Response of the gas-cluster infusion depth to changes of beam and target

Premises

A cluster of N particles, Ar atoms with a number fraction x of B₂H₆ molecules, strikes a flat silicon target with total kinetic energy E. The energy per particle is ε = E/N. The model has four premises.

1. A fraction f of E is spent on mixing a hemisphere centred on the point of impact.
2. Mixing takes an energy w per unit volume.
3. Neither f nor w depends on E, N or x.
4. All the boron stays in the hemisphere and is spread uniformly through it. The surface does not recede, and hemispheres of different impacts do not overlap.

The infused depth h is the radius of the hemisphere.

The cube-root law

With z the depth below the surface, the mixed volume is

V = ∫₀ʰ π(h² − z²) dz = 2πh³/3.

The energy balance wV = fE gives

h = [3fE/(2πw)]^(1/3).  (1)

Each molecule brings two boron atoms, so the boron concentration left by one impact is

c = 2xN/V = 2xw/(fε).  (2)

At given f, w and x, total energy sets the depth and energy per particle sets the concentration. Logarithmic differentiation of (1) gives the response to small changes:

dh/h = (dE/E + df/f − dw/w)/3.  (3)

Reference case

Take E₀ = 5 keV, N₀ = 1000, x = 0.01 and a target temperature T₀ = 300 K, so that ε₀ = 5 eV. Assume f₀ = 0.5, w₀ = 50 eV/nm³ and an atom density n = 50 nm⁻³. The results rest on these assumed parameters and belong to the model target.

Equations (1) and (2) give h₀ = 2.88 nm and c₀ = 4.00 × 10²⁰ cm⁻³.

Question

Starting each time from the reference case, predict the sign and size of the change in h, and in (a) to (e) also in c.

(a) E is doubled at fixed N.
(b) N is doubled at fixed E.
(c) N is doubled at fixed ε.
(d) The cluster splits in flight into eight identical fragments, which keep its speed and land far apart.
(e) The target is heated to T₁ = 600 K. Assume that the added thermal energy counts in full towards w, and that f is unchanged.
(f) Cluster energies are spread uniformly between (1 − s)E₀ and (1 + s)E₀, with s = 0.5.

Answer by reasoning

(a) Twice the energy mixes twice the volume. The depth rises, but by less than the one third that (3) gives on linear extrapolation, because the cube root is concave. The same boron fills twice the volume, so c halves.

(b) Each particle carries half the energy, but the total is the same. The depth stays, and twice the boron doubles c.

(c) The total energy doubles, so h rises as in (a). Boron and volume double together, so c stays.

(d) Each fragment mixes one eighth of the volume with one eighth of the boron. The depth halves and c stays.

(e) The cluster has less energy to supply per unit volume, so h rises and c falls. With a heat capacity of at most 3k_B per atom (k_B is Boltzmann's constant), w falls by at most the fraction 3nk_B(T₁ − T₀)/w₀ = 7.8 %. By (3), h should rise by about a third of this, 2.6 %.

(f) By concavity, slow clusters lose more depth than fast ones gain, so the mean depth falls. Put E = E₀(1 + δ). Then h/h₀ = 1 + δ/3 − δ²/9 + …, and the averages over impacts are ⟨δ⟩ = 0 and ⟨δ²⟩ = s²/3. To second order the mean falls by s²/27 = 0.93 %.

Answer by calculation

Cases (a) to (d) follow directly from (1) and (2).

For (e), describe the target by the Debye model with θ = 645 K, the compiled Debye temperature of silicon (Råsander 2015). The thermal energy per atom is

u(T) = 9k_BT (T/θ)³ ∫ y³/(eʸ − 1) dy, with y from 0 to θ/T.

Heating adds u(T₁) − u(T₀) = 69.4 meV per atom, which leaves

w = w₀ − n[u(T₁) − u(T₀)] = 46.5 eV/nm³.

Case | h/h₀ | h (nm) | Change in h (%) | c/c₀
(a) | 2^(1/3) | 3.63 | +26.0 | 1/2
(b) | 1 | 2.88 | 0 | 2
(c) | 2^(1/3) | 3.63 | +26.0 | 1
(d) | 1/2 | 1.44 | −50.0 | 1
(e) | (w₀/w)^(1/3) | 2.95 | +2.4 | 0.931

For (f), averaging (1 + δ)^(1/3) over −s ≤ δ ≤ s gives

⟨h⟩/h₀ = 3[(1 + s)^(4/3) − (1 − s)^(4/3)]/(8s).

The mean depth falls by 0.98 %. The deepest impacts reach h₀(1 + s)^(1/3) = 3.30 nm, a rise of 14.5 %. An energy spread thus moves the greatest depth in first order and the mean depth in second order.

Relaxing premise 3

Let f = f₀(ε/ε₀)^γ, over a range in which f ≤ 1. Equation (1) becomes

h = h₀ (E/E₀)^((1 + γ)/3) (N/N₀)^(−γ/3).

Case (c) keeps its answer, since ε is fixed there. Case (b) now gives h/h₀ = 2^(−γ/3), a fall of 4.5 % for an assumed γ = 0.2. Changing the cluster size at fixed total energy therefore tests whether γ differs from zero, whereas changing it at fixed energy per particle does not.

Does a larger cluster drive the boron deeper? The plot shows h against N on logarithmic axes, with w = w₀ and with either ε = 5 eV or E = 5 keV held fixed, so that all three lines cross at the reference case. At fixed ε the depth rises with slope 1/3 whatever γ is, while at fixed E it stays at 2.88 nm for γ = 0 and falls with slope −γ/3 for γ = 0.2.

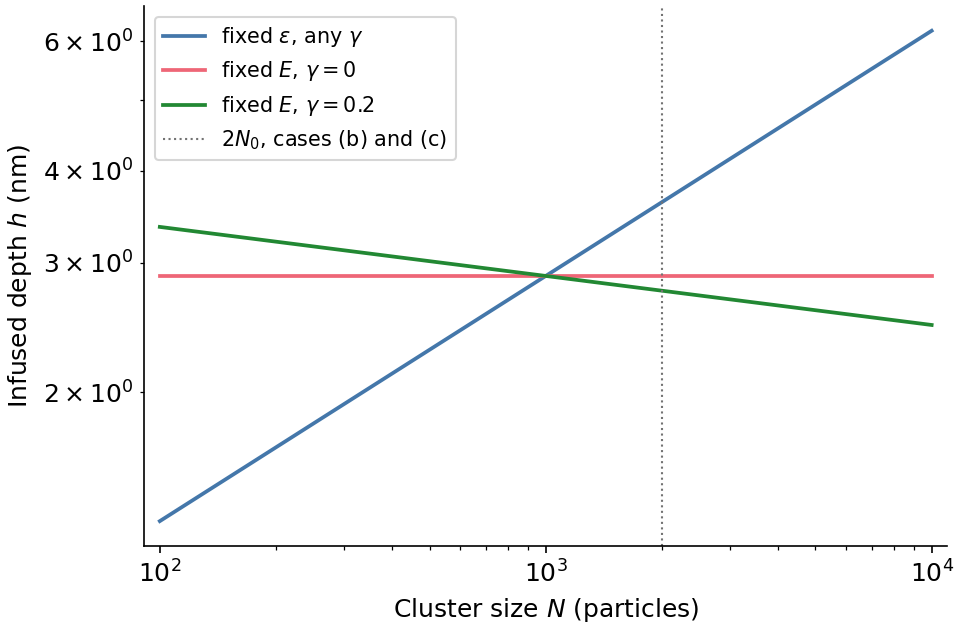

